# Which carrier density controls the recombination rate?

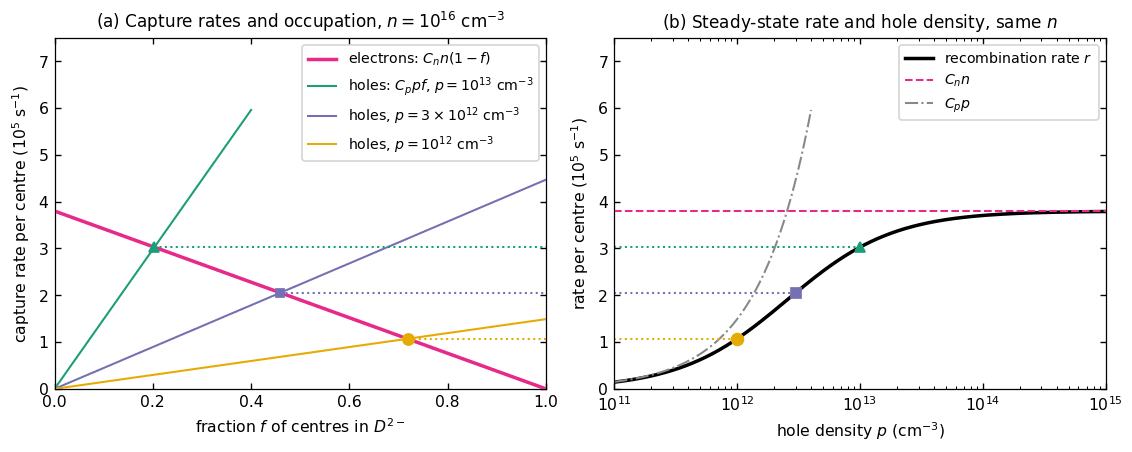

**Problem.** A model acceptor at midgap alternates between two charge states: $D^-$ captures electrons and $D^{2-}$ captures holes. The capture coefficients $C_n$ and $C_p$ were calculated for a point centre with round model parameters. Treat them as constants and neglect re-emission. The electron and hole densities are $n$ and $p$, $f$ is the fraction of centres in $D^{2-}$, and $r$ is the recombination rate per centre.

1. At the teal triangle, how does $r$ respond to 10% more holes at fixed $n$, and to 10% more electrons at fixed $p$?
2. Keep $p=10^{13}$ cm$^{-3}$ but raise $n$ to $10^{17}$ cm$^{-3}$. Find the new $r$ and $f$ from the figure.

**Solution 1.** In steady state both captures run at the same rate, which is why the markers in panel (a) sit at crossings:

$$r=C_nn(1-f)=C_ppf .$$

The two captures occur in sequence, so their mean waiting times add:

$$\frac1r=\frac1{C_nn}+\frac1{C_pp}.$$

Differentiating with one density held fixed gives

$$\frac{\partial\ln r}{\partial\ln p}=\frac{r}{C_pp}=f,\qquad
\frac{\partial\ln r}{\partial\ln n}=\frac{r}{C_nn}=1-f .$$

The horizontal position of a marker in panel (a) is therefore the local power of $p$ in the rate plotted in panel (b). Below the teal triangle, read $f\approx0.2$. Ten per cent more holes raise $r$ by about 2%; ten per cent more electrons raise it by about 8%. Most centres are in $D^-$, waiting for an electron, so electrons have more control.

**Solution 2.** The exponents $f$ and $1-f$ add to one: multiplying both densities by the same factor multiplies $r$ by that factor and leaves $f$ unchanged. The new case has $p/n=10^{-4}$, the ratio at the yellow circle, with both densities ten times larger.

So take $f$ directly from the yellow circle, and multiply its height by ten to get $r$. The result is about three and a half times the height of the teal triangle, although $n$ rose tenfold. The exponent $1-f$ shrank along the way, as the centres spent more of their time waiting for holes. The yellow circle lies to the right of $f=0.5$, so control has passed to the holes.

**Now use it.** The same centre sits in material with $n=10^{15}$ and $p=3\times10^{11}$ cm$^{-3}$. Choose the marker with the right density ratio, then find $r$ and its response to 10% more holes. As a check, the two carriers should have nearly equal control.